# Why does the "retaining the excitation degree" partitioning give CEPA(0) at second order?

**Question**

In Møller–Plesset (MP) theory the unperturbed Hamiltonian is the Fock operator. Suppose I instead put into $H_0$ every part of $H$ that retains the excitation degree (RE) of a determinant. The claim I want to understand is that the second-order energy then equals that of the coupled electron pair approximation CEPA(0), or of linearised coupled-cluster doubles (LCCD), and that the third-order energy vanishes.

How can a finite order of perturbation theory reproduce a set of coupled amplitude equations? And what survives if I mix the two choices, $H_0=(1-A)H_{\rm RE}+A\,H_{\rm MP}$? I have H₂O in cc-pVDZ with $A$ = 0.15 in mind, and would like an example small enough to follow by hand.

**Answer**

The RE choice puts the whole coupling among double excitations into $H_0$. The first-order equation is therefore a linear system in the space of doubles, and this system is the CEPA(0) equation. The perturbation that remains has no matrix elements between doubles, which removes the third order. Here are the steps.

## 1. Premises and notation

**(a)** The nuclei are fixed, and the electrons occupy a finite set of real orthonormal spin orbitals. Leaving out the constant nuclear repulsion,

$$H=\sum_{pq}h_{pq}\,p^\dagger q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,p^\dagger q^\dagger s\,r ,$$

where $p^\dagger$ and $p$ create and annihilate an electron in spin orbital $p$, and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$.

**(b)** The reference $\Phi_0$ is a single Hartree–Fock determinant in canonical orbitals. Indices $i,j,k,l$ label its occupied orbitals, $a,b,c,d$ the virtual ones, and $p,q,r,s$ either kind. The Fock matrix is diagonal,

$$f_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle=\varepsilon_p\delta_{pq},$$

which includes the Brillouin condition $f_{ai}=0$. The reference energy is $E_{\rm HF}=\langle\Phi_0|H|\Phi_0\rangle$.

**(c)** The excitation degree, or *rank*, of a determinant is its number of electrons in virtual orbitals. Each $H_0$ used below conserves rank. I assume that $H_0-E_{\rm HF}$ is invertible within each rank $n\ge1$.

**(d)** Corrections to the wavefunction are orthogonal to $\Phi_0$ (intermediate normalisation).

The results concern the coefficients of the perturbation series, so its convergence is not among the premises.

## 2. Sorting the Hamiltonian by rank

Rank is the eigenvalue of $N_v=\sum_a a^\dagger a$. Let $P_n$ project on rank $n$. A string of operators changes $N_v$ by its number of virtual creators minus its number of virtual annihilators. Each term of $H$ has at most two of either, so

$$H=\sum_{m=-2}^{2}H^{[m]},\qquad [N_v,H^{[m]}]=m\,H^{[m]},$$

and $H^{[m]}$ takes rank $n$ to rank $n+m$. The RE partitioning is defined by

$$H_{\rm RE}=H^{[0]}=\sum_nP_nHP_n,\qquad V=H-H_{\rm RE}. \tag{1}$$

With determinants ordered by rank, $H_{\rm RE}$ consists of the diagonal blocks of the configuration interaction matrix and $V$ of the off-diagonal blocks. Hence

$$P_nVP_n=0\quad\text{for every }n. \tag{2}$$

To see which integrals go where, use Wick's theorem to write $H$ in normal order with respect to $\Phi_0$. Braces mean that the operators $a$ and $i^\dagger$, which annihilate $\Phi_0$, are moved to the right with the sign of the permutation:

$$H=E_{\rm HF}+F_N+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\},\qquad F_N=\sum_p\varepsilon_p\{p^\dagger p\}.$$

The constant and $F_N$ conserve rank. A two-electron string conserves it if it has two, zero or one virtual creators and the same number of virtual annihilators. In the last case there are four placements of the virtual indices. They are equal by antisymmetry and cancel the factor $1/4$. Thus

$$H_{\rm RE}=E_{\rm HF}+F_N+W_0, \tag{3}$$

$$\begin{aligned}W_0={}&\frac14\sum_{abcd}\langle ab\|cd\rangle\,(a^\dagger b^\dagger)(d\,c)+\frac14\sum_{ijkl}\langle kl\|ij\rangle\,(j\,i)(k^\dagger l^\dagger)\\&+\sum_{jkbc}\langle kb\|cj\rangle\,(b^\dagger j)(k^\dagger c).\end{aligned} \tag{4}$$

Every term of $F_N$ and $W_0$ ends in an operator that annihilates the reference, so $F_N\Phi_0=W_0\Phi_0=0$.

A normal-ordered string survives on $\Phi_0$ if it is made entirely of virtual creators and occupied annihilators. The one-electron strings of this kind carry the factor $f_{ai}=0$. What is left is

$$V\Phi_0=\frac14\sum_{ijab}\langle ab\|ij\rangle\,\Phi_{ij}^{ab},\qquad \Phi_{ij}^{ab}=a^\dagger b^\dagger j\,i\,\Phi_0, \tag{5}$$

a vector of pure rank two.

## 3. The perturbation equations

Let $H=H_0+V$, where $H_0$ is Hermitian and has $\Phi_0$ as a non-degenerate eigenvector, $H_0\Phi_0=E_0\Phi_0$. Insert $\Psi=\sum_m\lambda^m\Psi_m$, with $\Psi_0=\Phi_0$, and $E=\sum_m\lambda^mE_m$ into $(H_0+\lambda V)\Psi=E\Psi$. Equal powers of $\lambda$ give the Rayleigh–Schrödinger equations

$$(H_0-E_0)\Psi_m=-V\Psi_{m-1}+\sum_{n=1}^{m}E_n\Psi_{m-n}. \tag{6}$$

Projection on $\Phi_0$ removes the left side, and premise (d) leaves

$$E_m=\langle\Phi_0|V|\Psi_{m-1}\rangle. \tag{7}$$

The case $m=1$ of (6) reads $V\Phi_0=E_1\Phi_0-(H_0-E_0)\Psi_1$. Put this into the bra of (7). For $m\ge2$ the term with $\Phi_0$ drops out, so

$$E_m=-\langle\Psi_1|H_0-E_0|\Psi_{m-1}\rangle .$$

Now apply (6) to the ket, for $\Psi_2$ and $\Psi_3$ in turn:

$$E_3=\langle\Psi_1|V-E_1|\Psi_1\rangle, \tag{8}$$

$$E_4=\langle\Psi_1|V-E_1|\Psi_2\rangle-E_2\langle\Psi_1|\Psi_1\rangle. \tag{9}$$

## 4. The RE series, order by order

**Zeroth and first order.** Equation (3) gives $H_{\rm RE}\Phi_0=E_{\rm HF}\Phi_0$, and (2) with $n=0$ gives $\langle\Phi_0|V|\Phi_0\rangle=0$. Therefore

$$E_0=E_{\rm HF},\qquad E_1=0 .$$

**First-order wavefunction.** Since $H_{\rm RE}$ commutes with every $P_n$, equation (6) with $m=1$ separates into one equation for each rank:

$$(H_{\rm RE}-E_{\rm HF})P_n\Psi_1=-P_nV\Phi_0 .$$

By (5) the right side vanishes for $n\ne2$. Premise (c) then forces $P_n\Psi_1=0$ for $n=1$ and $n\ge3$, and premise (d) does so for $n=0$. The restriction of $\Psi_1$ to doubles is thus a consequence of the partitioning.

Label the distinct doubles ($i<j$, $a<b$) by $\mu,\nu$ and write $\Psi_1=\sum_\mu t_\mu\Phi_\mu$. Between two doubles $H_{\rm RE}$ has the same elements as $H$. Between a double and the reference, $V$ has the same elements as $H$. The rank-two equation is therefore

$$\langle\Phi_\mu|H-E_{\rm HF}|\Psi_1\rangle=-\langle\Phi_\mu|H|\Phi_0\rangle. \tag{10}$$

Let $H_{DD}$ be the doubles block of $H$, and define

$$M=H_{DD}-E_{\rm HF},\qquad v_\mu=\langle\Phi_\mu|H|\Phi_0\rangle=\langle ab\|ij\rangle .$$

**Second order.** Equations (10) and (7) become

$$\boxed{M\,t=-v,\qquad E_2=v^{\mathsf T}t=-v^{\mathsf T}M^{-1}v.} \tag{11}$$

For the orbital form, write $\Psi_1=\frac14\sum t_{ij}^{ab}\Phi_{ij}^{ab}$ with antisymmetric amplitudes and act with $F_N+W_0$. The operator $F_N$ multiplies each double by its orbital-energy difference. The three terms of (4) replace, respectively, the particle pair $cd$ by $ab$, the hole pair $kl$ by $ij$, and the particle–hole pair $ck$ by $bj$:

$$\begin{aligned}0={}&\langle ab\|ij\rangle+(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)\,t_{ij}^{ab}\\&+\frac12\sum_{cd}\langle ab\|cd\rangle t_{ij}^{cd}+\frac12\sum_{kl}\langle kl\|ij\rangle t_{kl}^{ab}\\&+(1-\pi_{ij})(1-\pi_{ab})\sum_{kc}\langle kb\|cj\rangle t_{ik}^{ac}.\end{aligned} \tag{12}$$

The factors $1/2$ compensate for counting each pair twice. The operator $\pi_{ij}$ swaps the labels $i$ and $j$, so the last line covers the four choices of the replaced particle and hole.

**Third order.** With $E_1=0$ and $\Psi_1=P_2\Psi_1$, equations (8) and (2) give

$$\boxed{E_3=\langle\Psi_1|P_2VP_2|\Psi_1\rangle=0.} \tag{13}$$

**Fourth order.** The vector $V\Psi_1$ has parts of rank 0, 1, 3 and 4. In (6) with $m=2$, the part of rank zero cancels against $E_2\Phi_0$. Let $R_n$ be the inverse of $H_{\rm RE}-E_{\rm HF}$ within rank $n$, and zero on other ranks. Then $\Psi_2=-\sum_{n=1,3,4}R_nH\Psi_1$, and (9) gives

$$E_4=-\sum_{n=1,3,4}\langle\Psi_1|HR_nH|\Psi_1\rangle-E_2\,t^{\mathsf T}t. \tag{14}$$

Singles, triples and quadruples first enter the energy at this order.

## 5. The same equations from CEPA(0) and LCCD

**CEPA(0).** Take a wavefunction without singles and triples, $\Psi=\Phi_0+\sum_\mu t_\mu\Phi_\mu+\Psi_Q+\dots$, where $\Psi_Q$ is the part of rank four. Project $H\Psi=(E_{\rm HF}+E_c)\Psi$ on the reference and on the doubles. Ranks above four do not contribute, because $H$ changes rank by at most two:

$$E_c=v^{\mathsf T}t,\qquad v_\mu+(Mt)_\mu+\langle\Phi_\mu|H|\Psi_Q\rangle=E_c\,t_\mu .$$

Dropping the quadruples term defines configuration interaction with doubles. CEPA(0) with doubles is instead defined by the replacement

$$\langle\Phi_\mu|H|\Psi_Q\rangle\;\to\;E_c\,t_\mu ,$$

which cancels the right side. What remains is $Mt=-v$ with $E_c=v^{\mathsf T}t$, and this is (11).

**LCCD.** Let $T=\frac14\sum t_{ij}^{ab}\,a^\dagger b^\dagger j\,i$. LCCD is defined by cutting the expansion of $e^{-T}He^{T}$ after the term linear in $T$:

$$\langle\Phi_\mu|H+[H,T]|\Phi_0\rangle=0,\qquad E=\langle\Phi_0|H+[H,T]|\Phi_0\rangle .$$

The first half of the commutator gives $\langle\Phi_\mu|HT|\Phi_0\rangle=(H_{DD}t)_\mu$. In the second half, $T$ raises rank by two, so the projection on a double picks out the rank-zero part of $H\Phi_0$, which is $E_{\rm HF}\Phi_0$. Thus $\langle\Phi_\mu|TH|\Phi_0\rangle=E_{\rm HF}t_\mu$, and the amplitude equation is $v+Mt=0$. Since $\langle\Phi_0|T=0$, the energy is $E_{\rm HF}+v^{\mathsf T}t$.

Because $M$ is invertible, all three routes have the same amplitudes, and the correlation energies obey

$$\boxed{E_2^{\rm RE}=E_2^{\rm RE}+E_3^{\rm RE}=E_c^{\rm CEPA(0)}=E_c^{\rm LCCD}.} \tag{15}$$

## 6. Mixing in the MP partitioning

Take $H_{\rm MP}=E_{\rm HF}+F_N$. This differs from the Fock operator $\sum_p\varepsilon_p\,p^\dagger p$ by a constant. Moving a constant from $V$ to $H_0$ shifts $E_0$ and $E_1$ oppositely, but leaves $H_0-E_0$ and $V-E_1$ unchanged, and with them all higher orders in (6).

By (3), the mixed partitioning is

$$\begin{aligned}H_0(A)&=(1-A)H_{\rm RE}+A\,H_{\rm MP}=E_{\rm HF}+F_N+(1-A)W_0,\\V(A)&=V+A\,W_0 .\end{aligned}$$

The operator $H_0(A)$ conserves rank, and $W_0\Phi_0=0$. So $E_0=E_{\rm HF}$, $E_1=0$ and the source term (5) are as before, and $\Psi_1$ again consists of doubles.

Let $D$ be the diagonal matrix of MP denominators $\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$, and $W$ the doubles block of $W_0$, so that $M=D+W$. The first-order equation and second-order energy are

$$\boxed{\begin{gathered}M_A=(1-A)(H_{DD}-E_{\rm HF})+A\,D,\\M_A\,t_A=-v,\qquad E_2(A)=-v^{\mathsf T}M_A^{-1}v.\end{gathered}} \tag{16}$$

The mixed "denominator" is a matrix. In orbital form, the last two lines of (12) are multiplied by $1-A$. The choice $A=0$ gives CEPA(0), and $A=1$ gives MP2. If $M$ and $D$ are positive definite, so is $M_A$ for $0\le A\le1$, and (16) has a unique solution throughout that range.

**Third order returns.** The perturbation now has the doubles block $AW$, so (8) gives $E_3(A)=A\,t_A^{\mathsf T}Wt_A$. From $M_A=M-AW$ it follows that $dM_A^{-1}/dA=M_A^{-1}WM_A^{-1}$, and hence $dE_2/dA=-t_A^{\mathsf T}Wt_A$. Together,

$$E_3(A)=A\,t_A^{\mathsf T}Wt_A=-A\,\frac{dE_2}{dA}. \tag{17}$$

**Distance from CEPA(0).** Use $t_A^{\mathsf T}M_At_A=-E_2(A)$ and $M=M_A+AW$ to get $t_A^{\mathsf T}Mt_A=-E_2(A)+E_3(A)$. Adding $2v^{\mathsf T}t_A=2E_2(A)$ gives

$$E_2(A)+E_3(A)=2v^{\mathsf T}t_A+t_A^{\mathsf T}Mt_A .$$

Let $t_0$ be the CEPA(0) amplitudes, so that $v=-Mt_0$. Completing the square turns the right side into

$$E_c^{\rm CEPA(0)}+(t_A-t_0)^{\mathsf T}M(t_A-t_0).$$

Subtracting the two amplitude equations gives $M(t_A-t_0)=AWt_A$. Therefore

$$E_2(A)+E_3(A)-E_c^{\rm CEPA(0)}=A^2\,(Wt_A)^{\mathsf T}M^{-1}(Wt_A). \tag{18}$$

The sum through third order has no term linear in $A$. For positive definite $M$ it lies at or above the CEPA(0) energy.

## 7. Numerical illustration

For H₂O, cc-pVDZ with spherical functions has the shells $3s2p1d$ on O and $2s1p$ on each H, or 24 spatial orbitals. With $n_o$ = 5 of them doubly occupied, $n_v$ = 19 are virtual. The doubles with zero spin projection, which are the unknowns of (16) before any further symmetry is used, number

$$2\binom{n_o}{2}\binom{n_v}{2}+(n_on_v)^2=12445.$$

To solve (16) by hand, I replace this problem by a four-electron model of the two O–H bonds. Its parameters are assumed round values, and the energies below belong to the model, not to water in cc-pVDZ.

**The model.** Each bond has a doubly occupied bonding orbital $g$ and an empty antibonding orbital $u$. The one-electron matrix is diagonal, with entries $h_g$ and $h_u$. In the notation $(pq|rs)=\langle pr|qs\rangle$, the assumed parameters are:

| Quantity | Assumed value (hartree) |
|---|---|
| $\Delta=\varepsilon_u-\varepsilon_g$ | 1.3 |
| $J_{gg}=(gg\vert gg)$ | 0.8 |
| $J_{uu}=(uu\vert uu)$ | 0.7 |
| $J_{gu}=(gg\vert uu)$ | 0.6 |
| $\kappa=(gu\vert gu)$ | 0.2 |
| $\eta=(g_1u_1\vert g_2u_2)$, between the bonds | 0.03 |

All two-electron integrals not related to these by index symmetry are set to zero. The Fock matrix is then diagonal, as premise (b) requires, with $\varepsilon_g=h_g+J_{gg}$ and $\varepsilon_u=h_u+2J_{gu}-\kappa$.

One bond has three singlet states, labelled by rank: $|0\rangle=g^2$, $|1\rangle=gu$ and $|2\rangle=u^2$. By the Slater–Condon rules their energies are $2h_g+J_{gg}$, $h_g+h_u+J_{gu}+\kappa$ and $2h_u+J_{uu}$, and $\kappa$ couples $|0\rangle$ to $|2\rangle$. Eliminating $h_g$ and $h_u$ gives the energies above $|0\rangle$:

$$\omega_1=\Delta-J_{gu}+2\kappa,\qquad \omega_2=2\Delta+J_{gg}+J_{uu}-4J_{gu}+2\kappa .$$

Their values are 1.10 and 2.10 hartree. For a single bond, (12) reduces to $\kappa+\omega_2t=0$ with the same $\omega_2$.

The bonds interact through $\eta X_1X_2$, where $X=\sum_\sigma(u_\sigma^\dagger g_\sigma+g_\sigma^\dagger u_\sigma)$ is summed over spin. This operator conserves the electron number and spin of its bond, and $\langle0|X|1\rangle=\langle1|X|2\rangle=\sqrt2$. The five product states $|00\rangle,|20\rangle,|02\rangle,|11\rangle,|22\rangle$, of ranks 0, 2, 2, 2 and 4, therefore span a space closed under $H$ and $H_0(A)$. In that order,

$$H-E_{\rm HF}=\begin{pmatrix}0&\kappa&\kappa&2\eta&0\\\kappa&\omega_2&0&2\eta&\kappa\\\kappa&0&\omega_2&2\eta&\kappa\\2\eta&2\eta&2\eta&2\omega_1&2\eta\\0&\kappa&\kappa&2\eta&2\omega_2\end{pmatrix}. \tag{19}$$

**Solving the first-order equation.** The central $3\times3$ block is $M$. Its lowest eigenvalue is 2.052 hartree, so it is positive definite. Further, $v=(\kappa,\kappa,2\eta)^{\mathsf T}$, and $D$ is $2\Delta$ times the unit matrix. The two bonds are equivalent, so $t_A=(x,x,y)^{\mathsf T}$, and (16) becomes

$$\alpha x+\gamma y=-\kappa,\qquad 2\gamma x+\beta y=-2\eta,$$

with

$$\alpha=(1-A)\omega_2+A(2\Delta),\quad \beta=2(1-A)\omega_1+A(2\Delta),\quad \gamma=2(1-A)\eta .$$

The solution is

$$x=-\frac{\kappa\beta-2\eta\gamma}{\alpha\beta-2\gamma^2},\qquad y=-\frac{2\eta\alpha-2\kappa\gamma}{\alpha\beta-2\gamma^2}.$$

Equations (16) and (17) then give

$$E_2=2\kappa x+2\eta y,$$

$$E_3=A\left[2(\omega_2-2\Delta)x^2+8\eta xy+2(\omega_1-\Delta)y^2\right].$$

At $A$ = 0.15 the coefficients are $\alpha$ = 2.175, $\beta$ = 2.260 and $\gamma$ = 0.051 hartree. The results, with energies in hartree, are:

| $A$ | $x$ | $y$ | $E_2$ | $E_3$ | $E_2+E_3$ |
|---|---|---|---|---|---|
| 0 (RE, CEPA(0)) | -0.09461 | -0.02211 | -0.039169 | 0 | -0.039169 |
| 0.15 | -0.09143 | -0.02242 | -0.037917 | -0.001210 | -0.039127 |
| 1 (MP) | -0.07692 | -0.02308 | -0.032154 | -0.005704 | -0.037858 |

**Comparison with diagonalisation.** The lowest eigenvalue of (19) is -0.038820 hartree. CEPA(0) lies 0.000349 hartree below it, so the RE second-order energy is not an upper bound.

In (14) the single contributing state is $|22\rangle$, with $\langle22|H|\Psi_1\rangle=2\kappa x+2\eta y=E_2$. At $A=0$ this gives

$$E_4=-\frac{E_2^2}{2\omega_2}-E_2\,(2x^2+y^2)=0.000355\ \text{hartree},$$

so the RE series of the model leaves the CEPA(0) value at fourth order.

With $A$ = 0.15, the second-order energy of -0.037917 hartree lies between CEPA(0) and MP2, and 0.000904 hartree above the lowest eigenvalue. Adding the third order brings it to 0.000042 hartree above CEPA(0), which is the value of the right side of (18).

The correlation energy of the model through second and through third order is plotted against $A$, with the assumed parameters held fixed and with CEPA(0) and the lowest eigenvalue of (19) as horizontal lines. Both curves start from CEPA(0) at $A=0$, but $E_2$ rises linearly, whereas $E_2+E_3$ rises only quadratically, as (18) requires. At the marked value $A$ = 0.15 the third order therefore removes almost all of the shift from CEPA(0), while at the MP end it leaves 0.001311 hartree.

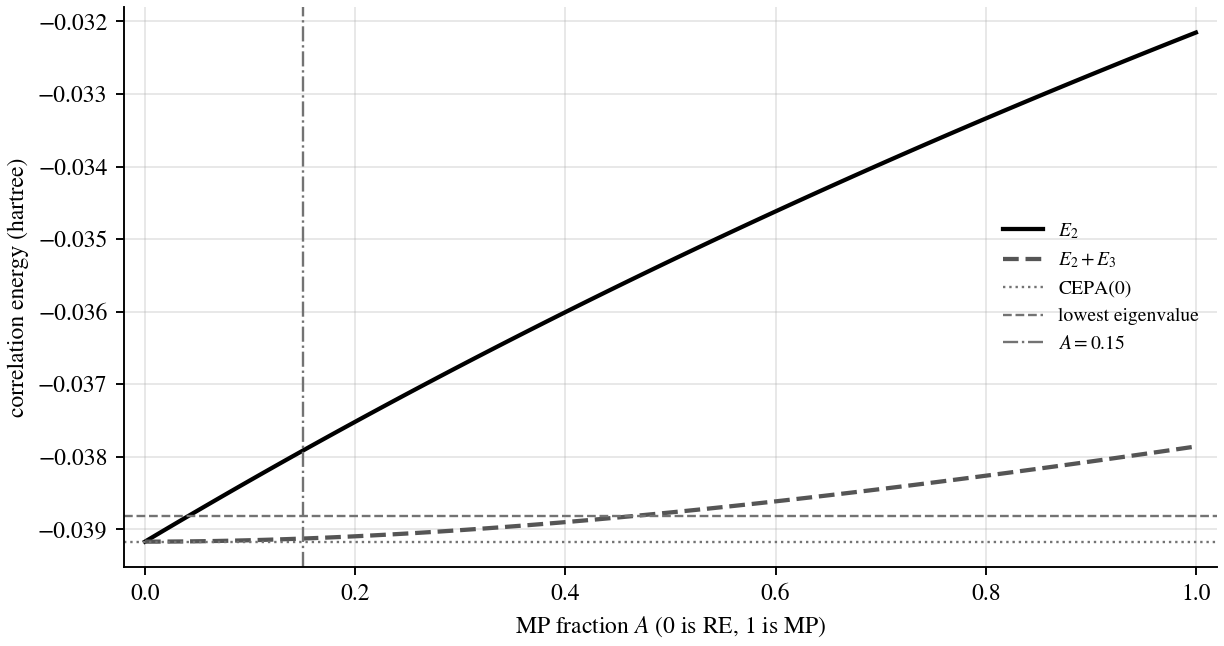

